WORKING NOTES: THE CHLORINE FLOOR IN TiO₂ GROWTH WITH WATER AND HCl

1. What I want to show

During the water pulse, a chlorine-terminated surface site exchanges its ligand with the gas:

Cl* + H₂O(g) ⇌ OH* + HCl(g)

The star marks a surface site. Each site holds either one Cl or one OH. I write θ for the fraction of sites that hold Cl, p_w for the partial pressure of water at the surface, p_h for that of HCl, and r = p_h/p_w for the gas composition. "Fixed composition" means fixed r; the two pressures may still rise and fall together.

The exchange constant K is the equilibrium quotient at the pulse temperature T, taken at one reference composition r′ where the equilibrium chlorine fraction is θ′:

K = (1 − θ′) r′ / θ′

One gas molecule is consumed and one is released, so K is a pure number and no standard pressure appears in it.

The claim has two parts.

(a) At any composition r, the equilibrium chlorine fraction is

θₑ = 1/(1 + K p_w/p_h) = r/(K + r).

(b) If a pulse of fixed composition starts with θ above θₑ, no pulse length takes θ below θₑ.

I derive both parts twice, first from rates and then from counting states.

2. First derivation: rates of exchange

The rate equation

A site holding Cl changes to OH with probability k₁p_w per unit time. A site holding OH changes back with probability k₂p_h per unit time; this is the readsorption of the by-product. The constants k₁ and k₂ depend on T alone. Averaging over the sites gives

dθ/dt = −k₁p_w θ + k₂p_h (1 − θ).

At the reference equilibrium the left side is zero, so

k₁/k₂ = (1 − θ′) p_h′/(θ′ p_w′) = (1 − θ′) r′/θ′ = K.

The ratio of the two rate constants is therefore K, and it stays K at every other composition because neither constant depends on pressure.

The stationary fraction

Now I take an arbitrary composition and set dθ/dt = 0:

k₁p_w θₑ = k₂p_h (1 − θₑ)

θₑ = k₂p_h/(k₁p_w + k₂p_h)

Dividing numerator and denominator by k₂p_h, and using k₁/k₂ = K, I get

θₑ = 1/(1 + K p_w/p_h).

This is part (a). The exchange does not stop at θₑ: chlorine leaves and returns at equal rates.

The approach to the stationary fraction

With λ = k₁p_w + k₂p_h, the rate equation becomes

dθ/dt = −λ(θ − θₑ).

For constant pressures and a starting fraction θ₀ the solution is

θ(t) = θₑ + (θ₀ − θₑ) exp(−λt).

The exponential is positive at every finite t. If θ₀ > θₑ, then θ(t) > θₑ throughout the pulse, which is part (b). If θ₀ < θₑ, the same formula makes the chlorine fraction rise toward θₑ.

The pressures need not be constant. If both vary in time at fixed r, then λ varies but θₑ does not, and

θ(t) = θₑ + (θ₀ − θₑ) exp(−∫λ dt),

with the integral taken from the start of the pulse to t. The sign of θ − θₑ is again preserved. Two consequences follow:

– Diluting both reactants by the same factor slows the approach and leaves the floor where it was.

– In a purge with neither water nor HCl at the surface, both rates vanish and θ keeps its value.

Numbers for a model surface

I take T = 573 K, p_w = 100 Pa and p_h = 2 Pa. I assume K = 50 at this temperature, k₁ = 0.1 Pa⁻¹ s⁻¹ and a starting fraction θ₀ = 0.5. All results below belong to this model surface.

The composition is r = 0.0200, and the floor is

θₑ = 4.00 × 10⁻⁴.

The relaxation rate is λ = 10.00 s⁻¹. To see what readsorption does, I compare the full solution with the one for k₂ = 0, which is θ₀ exp(−k₁p_w t):

Pulse 0.5 s: θ = 0.00376 with readsorption, 0.00337 without.
Pulse 1 s: θ = 4.22 × 10⁻⁴ with readsorption, 2.27 × 10⁻⁵ without.
Pulse 2 s: θ = 4.00 × 10⁻⁴ with readsorption, 1.03 × 10⁻⁹ without.

After the longest of these pulses, the remaining excess above the floor is a fraction 2.55 × 10⁻⁶ of the floor itself. Without readsorption the chlorine fraction would continue to fall toward zero.

Can a longer pulse take the chlorine fraction below the floor? The plot shows θ on a logarithmic scale against pulse length for p_w = 100 Pa, p_h = 2 Pa, K = 50, k₁ = 0.1 Pa⁻¹ s⁻¹ and θ₀ = 0.5, together with the solution for k₂ = 0. With readsorption the curve levels off at θₑ; without it, the curve crosses that level and keeps falling.

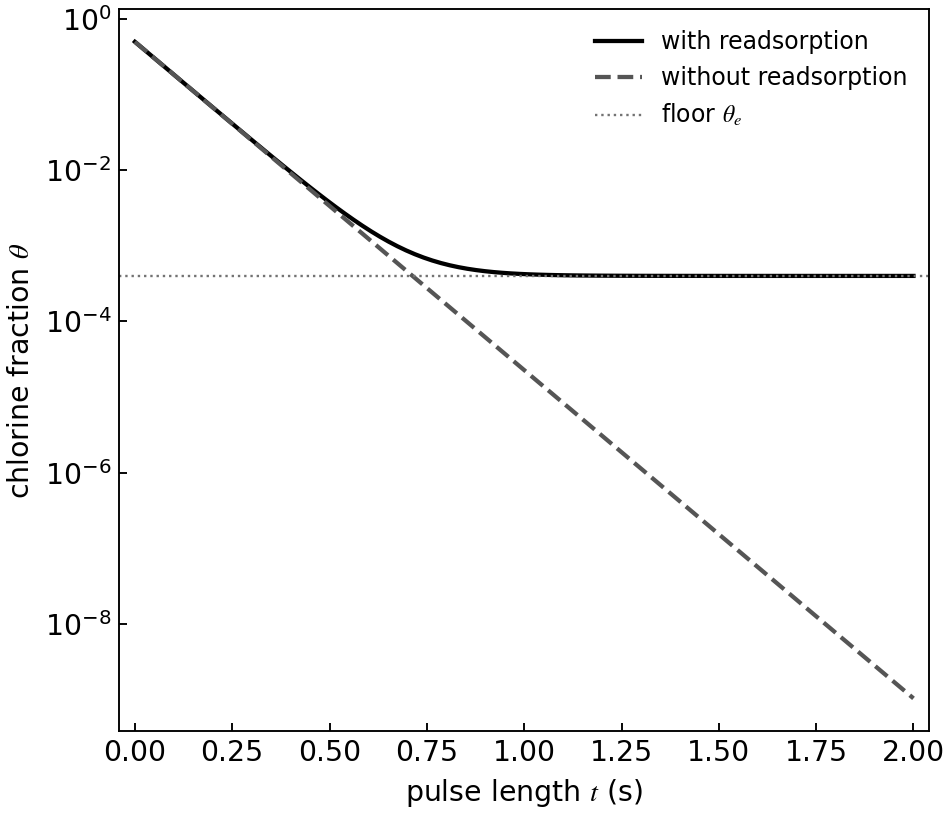

A useful pulse length follows from the solution. The excess has shrunk to a fraction δ of the floor when

t = (1/λ) ln[(θ₀ − θₑ)/(δθₑ)].

For δ = 0.1 this gives t = 0.943 s. Any longer pulse can remove at most that remaining fraction δ of θₑ.

To express the floor as an areal density I need a site density. The (110) plane of a tetragonal crystal has a repeat rectangle with sides √2·a and c. For rutile TiO₂ I use a = 4.59308 Å and c = 2.95889 Å at 295 K (compiled values, Burdett 1987), and I assume one exchange site per rectangle, with the same lattice constants at the pulse temperature. Then

n_s = 1/(√2·a·c) = 5.20 nm⁻²,

and the chlorine left at the floor is n_sθₑ = 2.08 × 10¹¹ cm⁻².

What does lower the floor

From θₑ = r/(K + r),

dθₑ/dr = K/(K + r)² > 0.

At fixed temperature, then, the floor falls when the gas holds less HCl per water molecule. Solving for the composition that puts the floor at a target value θ* gives

r* = Kθ*/(1 − θ*).

For θ* = 10⁻⁴ the model needs r* = 0.00500, which at the same water pressure means p_h = 0.500 Pa. With p_h = 0 the floor is zero, and the chlorine fraction decays as θ₀ exp(−k₁p_w t).

3. Second derivation: counting the states of surface and gas

A closed box

Here I use no rate law. I put N independent, identical sites in a closed box of volume V at temperature T, together with an ideal gas of water and HCl. When every site holds OH, let the gas contain A water molecules and B HCl molecules.

Putting Cl on n of the sites consumes n molecules of HCl and releases n molecules of water. The gas then holds A + n water molecules and B − n HCl molecules. Atoms are conserved for every n, so the canonical ensemble of the box compares these compositions directly.

I write q_Cl and q_OH for the partition functions of a site in its two states, and z_wV and z_hV for the partition functions of one water and one HCl molecule in the box. All four refer to one common zero of energy. The statistical weight of having n chlorine sites is

W(n) = C(N,n) · q_Cl^n · q_OH^(N−n) · (z_wV)^(A+n)/(A+n)! · (z_hV)^(B−n)/(B−n)!

where C(N,n) = N!/[n!(N−n)!] counts the ways to choose the sites. Dividing by W(0) removes the common factors:

W(n)/W(0) = C(N,n) · [q_Cl z_w/(q_OH z_h)]^n · [B!/(B−n)!] · [A!/(A+n)!]

Fixed gas composition

A pulse of fixed composition corresponds to a gas reservoir so large that the surface cannot change it. I therefore let A and B grow without limit at fixed B/A and fixed N. The factorials contribute n factors in the numerator and n in the denominator:

B(B−1)…(B−n+1) / [(A+1)(A+2)…(A+n)] → (B/A)^n

For an ideal gas mixture B/A = p_h/p_w = r. Hence

W(n)/W(0) = C(N,n) x^n, with x = r/κ and κ = q_OH z_h/(q_Cl z_w).

The quantity κ depends on T alone.

The mean chlorine fraction

The sum over all surface compositions is a binomial sum:

Ξ = Σ C(N,n) x^n = (1 + x)^N

The mean number of chlorine sites follows by differentiation:

⟨n⟩ = x d(ln Ξ)/dx = N x/(1 + x)

so that

θₑ = ⟨n⟩/N = x/(1 + x) = 1/(1 + κ/r).

At the reference composition this gives (1 − θ′)r′/θ′ = κ. The left side is the definition of K, so κ = K and

θₑ = 1/(1 + K p_w/p_h).

That is part (a) again, now without any statement about how fast the exchange runs.

This route also ties K to a free energy. The chemical potential of an ideal gas species is μ = −k_BT ln(z k_BT/p). I take −k_BT ln q as the standard free energy of one labelled site, which leaves out the entropy of arranging the ligands. With both gases at the same standard pressure, the pressure terms cancel in the exchange, and

ΔG° = −RT ln[q_OH z_h/(q_Cl z_w)] = −RT ln K.

The assumed K of the model corresponds to ΔG° = −18.6 kJ/mol at 573 K. The reaction is favourable under standard conditions, yet at p_h > 0 the floor is above zero: θₑ vanishes at finite K only if r does.

Why a longer pulse cannot pass the floor

The Helmholtz energy of the box, with the surface held at chlorine fraction θ, is F(θ) = −k_BT ln W(Nθ). After the reservoir limit I let N become large and use Stirling's formula, ln N! ≈ N ln N − N. Per site and in units of k_BT, and apart from a constant independent of θ, this gives

f(θ) = θ ln θ + (1 − θ) ln(1 − θ) − θ ln x.

Its derivatives are

f′(θ) = ln[θ/(1 − θ)] − ln x

f″(θ) = 1/[θ(1 − θ)] > 0 for 0 < θ < 1.

The first derivative vanishes at θ/(1 − θ) = x, which is θ = θₑ. Since f″ is positive, this is the single minimum, and f rises on moving away from it in either direction. Its value there is f(θₑ) = −ln(1 + x), in agreement with −(ln Ξ)/N.

The height above the minimum is

f(θ) − f(θₑ) = θ ln(θ/θₑ) + (1 − θ) ln[(1 − θ)/(1 − θₑ)].

For the model's starting fraction it amounts to 15.3 kJ per mole of sites.

Now I apply the second law: in a closed box at constant T and V, the Helmholtz energy does not rise spontaneously. Suppose a pulse starts at θ₀ > θₑ and later reaches some θ < θₑ. Because θ changes continuously on a large surface, it must first pass through θₑ, where f has its minimum. Every further step to lower θ would raise f, and the second law forbids that. So θ(t) ≥ θₑ for a pulse of any length, which is part (b).

The floor is a mean

The same binomial weights give the variance of the chlorine count:

⟨n²⟩ − ⟨n⟩² = N θₑ(1 − θₑ)

A square patch with a side of 100 nm has N = 5.20 × 10⁴ sites in the model. At the floor it holds on average 20.8 chlorine ligands, with a standard deviation of 4.56. A single small patch can therefore momentarily hold fewer than Nθₑ. The bound in part (b) concerns the mean over patches or, equivalently, the fraction on a large surface. The relative width of the distribution is √[(1 − θₑ)/(Nθₑ)], which tends to zero as N grows.

4. What each route assumes

Shared by both

– All exchange sites are identical, and the ligand on one site does not affect its neighbours.

– Each site has two states, Cl and OH. Reactions that join two sites or bury the ligand are left out.

– Temperature and r are fixed during the pulse, and r is the ratio at the surface. If HCl released by the film raises r locally, the local r belongs in the formula.

– For part (b), the pulse starts at or above the floor.

The rate route alone

– The exchange is memoryless, and its two rates are proportional to p_w and p_h respectively.

– Both rate constants depend on temperature alone. This carries K from the reference composition to all others.

– The forward and reverse steps of this one reaction are the sole ways for a site to change its ligand. That is why a vanishing net rate at the reference equilibrium fixes k₁/k₂.

In return this route gives the time scale 1/λ and the strict inequality θ(t) > θₑ at finite times. It needs no partition functions, and its θ is an average probability, so it holds for any number of sites.

The counting route alone

– The gas is ideal and obeys Boltzmann statistics, and the reservoir is large enough that the surface leaves r unchanged.

– Each site has partition functions that depend on temperature alone.

– For part (b), the surface is large, θ changes continuously, and at each moment the ligands are randomly distributed over the sites, so that θ alone fixes the free energy. The second law is applied to surface and gas together.

In return this route needs no rate law. It allows exchange with several intermediate steps, provided that the intermediates hold a vanishing share of the sites and of the free energy. It gives no pulse length, and it would also permit a surface that stops changing above the floor.

A cross-check between the routes

The routes meet if I insert the rate equation of the first into the free energy of the second:

df/dt = f′(θ) dθ/dt = −λ(θ − θₑ) · ln{θ(1 − θₑ)/[(1 − θ)θₑ]}

The difference θ − θₑ and the logarithm have the same sign, so df/dt ≤ 0, with equality at θ = θₑ. The rates of the first route thus satisfy the second law used in the second route, and both place the end point at

θₑ = 1/(1 + K p(H₂O)/p(HCl)).